# Where does Abrikosov's linear magnetoresistance come from, and how do I apply it to ZrTe₅?

For a gapless linear spectrum in the extreme quantum limit, with screened charged impurities, Abrikosov's formulas in Gaussian units are

$$\rho_{xx}=\frac{1}{2\pi}\left(\frac{e^2}{\varepsilon\hbar v}\right)^2\ln\varepsilon\;\frac{N_iB}{ec\,n^2},\qquad \rho_{xy}=\frac{B}{nec}.$$

Here $v$ is the band velocity, $\varepsilon$ the background dielectric constant, $N_i$ the impurity density and $n$ the electron density. I cannot see how to get them. Where do the single power of $B$, the factor $1/2\pi$ and the logarithm of a dielectric constant come from? Why does the temperature drop out? And what can I predict for a ZrTe₅ sample with $n$ = 10¹⁷ cm⁻³, for which I have no measured band parameters?

---

## Answer

The current along the electric field is carried by orbit centres that hop when an electron scatters, so $\sigma_{xx}$ is a density of states times a diffusion constant. The first grows as $B$ and the second falls as $1/B^2$. Dividing their product by the square of the Hall conductivity $nec/B$ leaves one power of $B$. Each of these factors is the result of one of the problems below, and your $\rho_{xx}$ is the leading logarithm of the formula in Problem 9.

**Conventions.** Units are Gaussian. The electron charge is $-e$ with $e>0$, the field $B>0$ points along $z$, and the tensors are defined by $j_a=\sum_b\sigma_{ab}\mathcal E_b$ and $\rho=\sigma^{-1}$, with $\mathcal E$ the electric field. The magnetic length $\ell$ and the Coulomb coupling $\alpha$ of the medium are

$$\ell=\sqrt{\frac{\hbar c}{eB}},\qquad \alpha=\frac{e^2}{\varepsilon\hbar v}.$$

**Premise 1: spectrum.** There is one isotropic Dirac point, made of two cones of chirality $\chi=\pm1$:

$$H_\chi=\chi v\begin{pmatrix}\Pi_z&\Pi_x-i\Pi_y\\ \Pi_x+i\Pi_y&-\Pi_z\end{pmatrix},\qquad \boldsymbol\Pi=\mathbf p+\frac ec\mathbf A .$$

The two cones count all states, with no further spin factor. Energies are measured from the node. The density $n>0$ counts electrons in excess of half filling and stays fixed as $B$ and $T$ change. The sea of negative-energy states is cut off in a way that respects electron–hole symmetry.

**Premise 2: impurities.** The scatterers are static point charges $\pm e$ of total density $N_i$ at uncorrelated positions. Their potential is a multiple of the unit matrix, so it does not connect the two cones, and its mean is absorbed in the zero of energy. It is screened by the constant $\varepsilon$ and, in the Thomas–Fermi approximation, by the electrons. There is no other scattering.

**Premise 3: extreme quantum limit.** The chemical potential $\mu$ lies below the bottom $\Delta$ of the first excited Landau level, and $k_BT\ll\Delta-\mu$.

**Premise 4: weak scattering.** We require $\alpha\ll1$, a collision rate $1/\tau$ with $\hbar/\tau\ll\Delta-\mu$, and $\sigma_{xx}\ll|\sigma_{xy}|$. Each component of $\sigma$ is taken to its lowest nonvanishing order in the impurity potential, with rates from the golden rule.

### Problem 1. The Landau levels

*Find the spectrum of $H_\chi$, the gap $\Delta$, and the degeneracy of a level.*

**Solution.** In the gauge $\mathbf A=(0,Bx,0)$ the wave numbers $k_y$ and $k_z$ are conserved, and

$$\Pi_y=\frac{\hbar}{\ell^2}(x-X),\qquad X=-\ell^2k_y. \tag{1}$$

Thus $k_y$ fixes the orbit centre $X$. Since $[\Pi_x,\Pi_y]=-i\hbar^2/\ell^2$, the operator $a=\ell(\Pi_x-i\Pi_y)/(\sqrt2\,\hbar)$ obeys $[a,a^\dagger]=1$, and

$$H_\chi=\chi\hbar v\begin{pmatrix}k_z&\sqrt2\,a/\ell\\ \sqrt2\,a^\dagger/\ell&-k_z\end{pmatrix}.$$

Let $|m\rangle$ be the oscillator states. For $m\ge1$ the spinors $(|m-1\rangle,0)$ and $(0,|m\rangle)$ span a $2\times2$ block with diagonal entries $\pm k_z$ and off-diagonal entry $\sqrt{2m}/\ell$, in units of $\chi\hbar v$. The spinor $(0,|0\rangle)$ has no partner, because $a|0\rangle=0$. The energies are

$$E_m^\pm=\pm\hbar v\sqrt{k_z^2+\frac{2m}{\ell^2}},\qquad E_0=-\chi\hbar vk_z,\qquad \Delta=\frac{\sqrt2\,\hbar v}{\ell}. \tag{2}$$

In the window $|E|<\Delta$ each cone therefore has a single branch, the zero level, which moves along the field with velocity $-\chi v$ at every energy. Its orbital wave function is a plane wave in $y$ and $z$ times

$$\phi(x-X)=(\pi\ell^2)^{-1/4}\,e^{-(x-X)^2/2\ell^2}.$$

In a box of cross-section $L_xL_y$ the values of $k_y$ are spaced by $2\pi/L_y$, so the centres are spaced by $2\pi\ell^2/L_y$. This gives $1/(2\pi\ell^2)$ states per unit area for each branch and each $k_z$.

### Problem 2. Filling the zero level

*Find its density of states, the chemical potential at temperature $T$, and the field above which $\mu<\Delta$.*

**Solution.** An interval $dk_z$ holds $dk_z/2\pi$ states per unit length and spans an energy $\hbar v\,dk_z$. With two cones, the density of states per unit volume is

$$\nu=2\cdot\frac{1}{2\pi\ell^2}\cdot\frac{1}{2\pi\hbar v}=\frac{1}{2\pi^2\ell^2\hbar v}. \tag{3}$$

It is proportional to $B$ and independent of energy.

By Premise 3 the levels $E_m^+$ are empty and the levels $E_m^-$ are full. The excess density is then the number of electrons minus the number of holes in the zero level. With the Fermi function $f$,

$$n=\nu\int_0^\infty f\,dE-\nu\int_{-\infty}^0(1-f)\,dE=\nu k_BT\ln\frac{1+e^{\mu/k_BT}}{1+e^{-\mu/k_BT}}.$$

The fraction under the logarithm equals $e^{\mu/k_BT}$. Hence

$$n=\nu\mu,\qquad \mu=2\pi^2\ell^2\hbar v\,n, \tag{4}$$

and the temperature has cancelled. As the field rises, $\mu$ falls as $1/B$ while $\Delta$ grows as $\sqrt B$. Their ratio is

$$\frac{\mu}{\Delta}=\sqrt2\,\pi^2n\ell^3=\left(\frac{B_Q}{B}\right)^{3/2},\qquad B_Q=\frac{\hbar c}{e}\left(\sqrt2\,\pi^2n\right)^{2/3}. \tag{5}$$

Premise 3 thus requires $B>B_Q$. For the isotropic cone this threshold is set by the density and does not contain $v$.

### Problem 3. The screened impurity

*Find the Fourier transform of the potential of one impurity, and compare the screening length with $\ell$.*

**Solution.** In the Thomas–Fermi approximation a potential energy $U(\mathbf r)$ changes the local density by $-(\partial n/\partial\mu)U$, which is $-\nu U$ by (4). Poisson's equation for an impurity of charge $\pm e$ becomes

$$(-\nabla^2+\kappa^2)\,U=\mp\frac{4\pi e^2}{\varepsilon}\,\delta(\mathbf r),\qquad \kappa^2=\frac{4\pi e^2\nu}{\varepsilon}.$$

Fourier transformation and (3) give

$$U(\mathbf q)=\mp\frac{4\pi e^2}{\varepsilon\,(q^2+\kappa^2)},\qquad \kappa^2=\frac{2\alpha}{\pi\ell^2}. \tag{6}$$

The screening length $1/\kappa$ shrinks with the field at the same rate as $\ell$. Their ratio is measured by

$$s\equiv\frac{\kappa^2\ell^2}{2}=\frac{\alpha}{\pi}, \tag{7}$$

which contains neither $B$ nor $T$. Because $\alpha\ll1$, the potential reaches over many magnetic lengths.

### Problem 4. One collision

*Find how far the orbit centre moves in a collision with momentum transfer $\hbar\mathbf q$, and the rate of such collisions.*

**Solution.** The Fourier component $e^{i\mathbf q\cdot\mathbf r}$ changes $k_y$ by $q_y$ and $k_z$ by $q_z$. By (1) the centre jumps from $X$ to $X'=X+\delta X$, with

$$\delta X=-\ell^2q_y .$$

Collisions are elastic and conserve chirality, so an electron with $|E|<\Delta$ stays on its own branch. The initial and final spinors both have the form $(0,|0\rangle)$, and the matrix element reduces to a Gaussian integral:

$$\left|\int\phi(x-X')\,e^{iq_xx}\,\phi(x-X)\,dx\right|^2=e^{-(\delta X)^2/2\ell^2}\,e^{-q_x^2\ell^2/2}=e^{-u},$$

where $u=(q_x^2+q_y^2)\ell^2/2$. This factor suppresses transverse momentum transfers larger than $\hbar/\ell$.

Averaging over uncorrelated positions removes the cross terms between different impurities and leaves $N_i|U(\mathbf q)|^2$, whatever their signs. The golden rule gives the rate

$$dW=\frac{2\pi}{\hbar}\,N_i\,|U(\mathbf q)|^2\,e^{-u}\,\delta(\hbar vq_z)\,\frac{d^3q}{(2\pi)^3}.$$

The delta function sets $q_z=0$: the electron keeps its motion along the field and is displaced sideways. The integral over $q_z$ supplies a factor $1/\hbar v$. With $\varphi$ the azimuth of $\mathbf q$, we have $dq_x\,dq_y=du\,d\varphi/\ell^2$, and therefore

$$dW=\frac{N_i\,|U|^2e^{-u}}{4\pi^2\hbar^2v\,\ell^2}\,du\,d\varphi,\qquad \delta X=-\ell\sqrt{2u}\,\sin\varphi. \tag{8}$$

Neither the rate nor the step depends on the energy of the electron, because the speed along the field is $v$ at every energy.

### Problem 5. The random walk of the centre

*Compute the collision rate and the diffusion constant of $X$, and find the form of the latter for small $s$.*

**Solution.** The steps (8) are independent and have zero mean. Their total rate is $1/\tau=\int dW$, and the variance of $X$ grows as $2Dt$ with $D=\frac12\int(\delta X)^2\,dW$. The angular integrals are $2\pi$ and $\int_0^{2\pi}\sin^2\varphi\,d\varphi=\pi$, so

$$\frac1\tau=\frac{N_i}{2\pi\hbar^2v\ell^2}\int_0^\infty|U|^2e^{-u}\,du,\qquad D=\frac{N_i}{4\pi\hbar^2v}\int_0^\infty u\,|U|^2e^{-u}\,du. \tag{9}$$

At $q_z=0$ we have $q^2+\kappa^2=2(u+s)/\ell^2$, and (6) becomes $|U|=2\pi\alpha\hbar v\ell^2/(u+s)$. Inserting this,

$$\frac1\tau=2\pi N_iv\,\alpha^2\ell^2J(s),\qquad D=\pi N_iv\,\alpha^2\ell^4I(s), \tag{10}$$

where

$$J(s)=\int_0^\infty\frac{e^{-u}\,du}{(u+s)^2},\qquad I(s)=\int_0^\infty\frac{u\,e^{-u}\,du}{(u+s)^2}.$$

Both follow from $\int_0^\infty e^{-u}\,du/(u+s)=e^s\,\mathrm E_1(s)$, where $\mathrm E_1(s)=\int_s^\infty e^{-y}\,dy/y$ is the exponential integral. Integration by parts gives $J$. Writing $u=(u+s)-s$ in the numerator then gives $I$:

$$J=\frac1s-e^s\,\mathrm E_1(s),\qquad I=(1+s)\,e^s\,\mathrm E_1(s)-1. \tag{11}$$

For small $s$, $\mathrm E_1(s)=-\ln s-\gamma+O(s)$, with $\gamma$ Euler's constant, so that

$$I(s)=\ln\frac1s-1-\gamma+O(s\ln s). \tag{12}$$

The logarithm comes from $s\ll u\ll1$, where the integrand of $I$ is close to $1/u$. This is the range of momentum transfers $\kappa\ll q\ll1/\ell$. Both ends of the range grow as $\sqrt B$, so the logarithm does not depend on the field, and $D\propto\ell^4\propto1/B^2$.

Dividing the rate in (10) by (4) gives

$$\frac{\hbar}{\tau}=\frac{N_i}{n}\,\alpha\,sJ(s)\,\mu. \tag{13}$$

Since $sJ<1$ by (11), the width $\hbar/\tau$ is smaller than $(N_i/n)\,\alpha\mu$. It falls as $1/B$, so the condition on it in Premise 4 becomes easier to meet as the field rises.

### Problem 6. The same logarithm from a drift

*Recover the coefficient of the logarithm in $D$ by following an orbit centre past a single unscreened charge.*

**Solution.** Let the centre move along $z$ at speed $v$ and pass the charge at a distance $b$. The transverse force has the magnitude

$$F_\perp=\frac{e^2}{\varepsilon}\,\frac{b}{(b^2+z^2)^{3/2}}.$$

It makes the centre drift at the speed $cF_\perp/eB=\ell^2F_\perp/\hbar$, at right angles to both the force and the field. Integrating along a straight path, the total displacement is

$$d=\frac{\ell^2}{\hbar v}\int_{-\infty}^\infty F_\perp\,dz=\frac{2\alpha\ell^2}{b}.$$

For $b\ge\ell$ we have $d/b\le2\alpha\ll1$, which justifies the straight path.

Encounters in the interval $db$ occur at the rate $N_iv\,2\pi b\,db$. The direction of the displacement is random in the plane, so its $x$ component has the mean square $d^2/2$. Cut the integral off below at the size of the orbit and above at the screening length:

$$D\simeq\frac12\int_\ell^{1/\kappa}\frac{d^2}{2}\,N_iv\,2\pi b\,db=\pi N_iv\,\alpha^2\ell^4\ln\frac{1}{\kappa^2\ell^2}.$$

As $\kappa^2\ell^2=2s$, the coefficient of $\ln(1/s)$ agrees with (10) and (12). The law $D\propto1/B^2$ is thus the square of a drift velocity proportional to $1/B$.

### Problem 7. The dissipative conductivity

*Find $\sigma_{xx}$ at temperature $T$.*

**Solution.** The coordinate $x$ of an electron stays within a distance of order $\ell$ from $X$, so at long times it diffuses with the same constant $D$. For two states of equal energy with occupations $f$ and $f'$, the net flow is proportional to $f(1-f')-f'(1-f)=f-f'$. The Pauli factors cancel, and the electrons at each energy diffuse independently. The Einstein relation then reads

$$\sigma_{xx}=e^2\int\nu D\left(-\frac{\partial f}{\partial E}\right)dE .$$

By Premise 3 the weight $-\partial f/\partial E$ is concentrated in the window $|E|<\Delta$. There $\nu$ and $D$ are constants, and the weight integrates to one. With (3) and (10),

$$\sigma_{xx}=e^2\nu D=\frac{\alpha^2I(s)}{2\pi}\,\frac{e^2N_i\ell^2}{\hbar}=\frac{\alpha^2I(s)}{2\pi}\,\frac{N_iec}{B}. \tag{14}$$

The factor $1/2\pi$ is the product of the $1/2\pi^2$ in the density of states of two cones and the $\pi$ in the diffusion constant. The conductivity grows with $N_i$, because collisions are what moves an orbit centre along the electric field.

Temperature could have entered in two places, through $\partial n/\partial\mu$ in the screening and through the thermal average of $\nu D$. It drops out of both because $\nu$ and $D$ do not depend on energy. Neither step assumed $k_BT\ll\mu$, so (14) also holds for $k_BT$ larger than $\mu$, as long as $k_BT\ll\Delta-\mu$.

### Problem 8. The Hall conductivity

*Find $\sigma_{xy}$, with its sign, to zeroth order in the impurity potential.*

**Solution.** A weak electric field $\mathcal E$ along $x$ adds the potential energy $e\mathcal Ex=e\mathcal E(x-X)+e\mathcal EX$. The first term, like $H_\chi$ itself, depends on $k_y$ through $x-X$, and a shift of the origin removes that dependence from the eigenvalues. The second term adds $e\mathcal EX=-e\mathcal E\ell^2k_y$ to every energy. Every state therefore acquires the same velocity along $y$:

$$v_y=\frac1\hbar\frac{\partial E}{\partial k_y}=-\frac{e\mathcal E\ell^2}{\hbar}=-\frac{c\,\mathcal E}{B}.$$

Exchanging electrons and holes reverses the Hall current and maps the half-filled state onto itself. By Premise 1 that state carries no Hall current. What remains is the current of the excess electrons, $j_y=-env_y=nec\,\mathcal E/B$. Together with the rotational symmetry about $z$, this gives

$$\sigma_{yx}=-\sigma_{xy}=\sigma_H,\qquad \sigma_H=\frac{nec}{B}. \tag{15}$$

The drift is the same for all states, so the way the electrons are distributed over them, and with it the temperature, does not enter.

### Problem 9. The resistivity

*Invert the conductivity tensor and obtain the formulas in the question.*

**Solution.** Both (14) and (15) fall as $1/B$, so their ratio is independent of the field:

$$r\equiv\frac{\sigma_{xx}}{\sigma_H}=\frac{\alpha^2I(s)}{2\pi}\,\frac{N_i}{n}. \tag{16}$$

The tensor and its inverse are

$$\sigma=\sigma_H\begin{pmatrix}r&-1\\1&r\end{pmatrix},\qquad \rho=\frac{1}{\sigma_H(1+r^2)}\begin{pmatrix}r&1\\-1&r\end{pmatrix}.$$

Premise 4 says that $r\ll1$. To leading order in $r$ we have $\rho_{xx}=r/\sigma_H=\sigma_{xx}/\sigma_H^2$ and $\rho_{xy}=1/\sigma_H$, that is,

$$\boxed{\;\rho_{xx}=\frac{1}{2\pi}\left(\frac{e^2}{\varepsilon\hbar v}\right)^2I\!\left(\frac{\alpha}{\pi}\right)\frac{N_iB}{ec\,n^2},\qquad \rho_{xy}=\frac{B}{nec}\;} \tag{17}$$

Under Premises 1 to 4, both components are linear in $B$ and independent of temperature.

To find the logarithm of the dielectric constant, put $1/s=\pi\varepsilon\hbar v/e^2$ into (12):

$$I=\ln\varepsilon+C+O(s\ln s),\qquad C=\ln\frac{\pi\hbar v}{e^2}-1-\gamma. \tag{18}$$

The constant $C$ does not depend on $\varepsilon$. When $\ln\varepsilon\gg|C|$, we may replace $I$ by $\ln\varepsilon$, and (17) becomes the formula you quote. The dielectric constant stands under the logarithm because the squared ratio of the screening length to the magnetic length is proportional to it.

### Problem 10. The role of the Coulomb potential

*Replace the charges by contact scatterers with a constant transform $U(\mathbf q)=U_0$, keeping the other premises. How does $\rho_{xx}$ depend on the field?*

**Solution.** Since $\int_0^\infty ue^{-u}\,du=1$, equation (9) gives $D=N_iU_0^2/(4\pi\hbar^2v)$, which is independent of $B$. Then $\sigma_{xx}=e^2\nu D$ grows as $B$, and as long as $\sigma_{xx}\ll\sigma_H$,

$$\rho_{xx}=\frac{\sigma_{xx}}{\sigma_H^2}=\frac{eN_iU_0^2\,B^3}{8\pi^3\hbar^4v^2c^3n^2}.$$

The same spectrum now gives a cubic law. The power of $B$ therefore depends on the potential. In the linear law (17), at momentum transfers proportional to $1/\ell$, the transform (6) scales as $\ell^2\propto1/B$, and its square removes two powers of the field.

### Problem 11. Numbers at the density of your ZrTe₅ sample

*Take $n$ = 10¹⁷ cm⁻³ and a model Dirac semimetal that obeys Premises 1 and 2, with the assumed parameters $v$ = 5 × 10⁵ m/s, $\varepsilon$ = 50 and $N_i$ = 2 × 10¹⁷ cm⁻³. Find the threshold field, evaluate the resistivities at 15, 20 and 30 T, and check Premises 3 and 4 up to $T$ = 50 K.*

**Solution.** The spectrum and the three parameters are assumed, so the numbers that follow belong to this model and are not properties of ZrTe₅. To pass to SI units, replace $e^2$ by $e^2/4\pi\varepsilon_0$ in $\alpha$, $\kappa$ and $C$, and replace $B/c$ by $B$. This gives

$$\ell^2=\frac{\hbar}{eB},\qquad B_Q=\frac{\hbar}{e}\left(\sqrt2\,\pi^2n\right)^{2/3},\qquad \rho_{xy}=\frac{B}{ne},\qquad \rho_{xx}=r\,\frac{B}{ne}.$$

*Threshold.* The density gives $B_Q$ = 8.22 T, and all three fields lie above it.

*Field-independent quantities.* The coupling is $\alpha$ = 0.0875, so $s$ = 0.0279. Equation (11) gives $I$ = 2.20 and $J$ = 32.8, and (16) gives $r$ = 0.00537.

*The chain at the lowest field.* At 15 T the density of states (3) is 3.51 × 10¹⁸ eV⁻¹ cm⁻³, and the screening length from (6) is 28.1 nm. The diffusion constant (10) is 0.102 cm²/s. These give $\sigma_{xx}$ = 0.0574 S/cm, against $\sigma_H$ = 10.7 S/cm.

*Field dependence.* Equations (2), (4), (13) and (17) give:

| $B$ (T) | $\ell$ (nm) | $\Delta$ (meV) | $\mu$ (meV) | $\hbar/\tau$ (meV) | $\rho_{xy}$ (mΩ cm) | $\rho_{xx}$ (mΩ cm) |
|---|---|---|---|---|---|---|
| 15 | 6.62 | 70.3 | 28.5 | 4.56 | 93.6 | 0.503 |
| 20 | 5.74 | 81.1 | 21.4 | 3.42 | 125 | 0.671 |
| 30 | 4.68 | 99.4 | 14.3 | 2.28 | 187 | 1.01 |

*Premises.* The coupling $\alpha$ is below 1/10 and the ratio $r$ is below 1/100. The distance $\Delta-\mu$ grows with the field while $\hbar/\tau$ falls, so the lowest field is the hardest case for the remaining two conditions. There $\Delta-\mu$ = 41.8 meV. The width $\hbar/\tau$ is 0.11 of this distance, and $k_BT$ at 50 K is 0.10 of it. Both ratios are below 1/8.

*The logarithm.* For the assumed parameters $\ln\varepsilon$ = 3.91 and $C$ = −1.91. The two terms of (18) add up to 2.00, to be compared with $I$ = 2.20. Using $\ln\varepsilon$ in place of $I$ would make $\rho_{xx}$ larger by a factor of 1.78, so the table uses the closed form (11).

The closed form $I(\alpha/\pi)$ merges with the two terms of (18) as $\varepsilon$ grows, while $\ln\varepsilon$ alone stays above it by an amount that tends to $|C|$ = 1.91. The figure shows all three against $\varepsilon$ at the fixed velocity $v$ = 5 × 10⁵ m/s. The relative error of the formula you quote therefore falls only logarithmically, and it remains visible even at dielectric constants far above the assumed one.

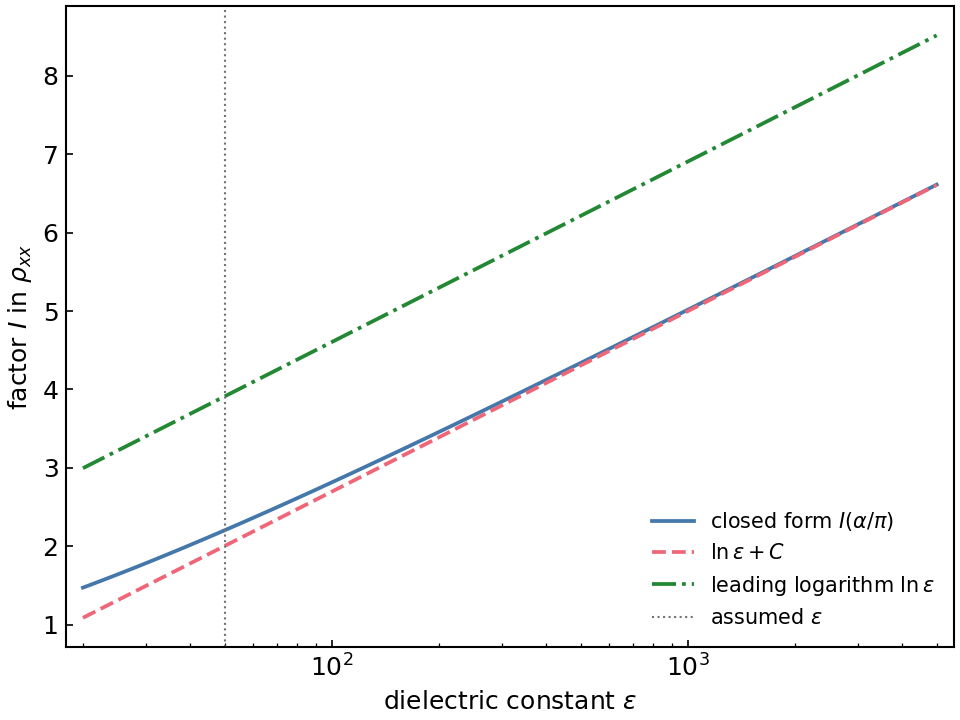

*Result.* Over these fields and temperatures the model has the temperature-independent slopes

- $d\rho_{xx}/dB$ = 0.0335 mΩ cm/T,
- $d\rho_{xy}/dB$ = 6.24 mΩ cm/T.

The Hall slope follows from the density alone. The longitudinal slope is proportional to the assumed $N_i$ and depends on the other two parameters through the product $\varepsilon v$; doubling that product multiplies it by 0.319. For a sample that satisfies the four premises, the Hall slope therefore fixes $n$, and the field-independent ratio $\rho_{xx}/\rho_{xy}=r$ then fixes the combination $N_i\,\alpha^2I(\alpha/\pi)=2\pi nr$.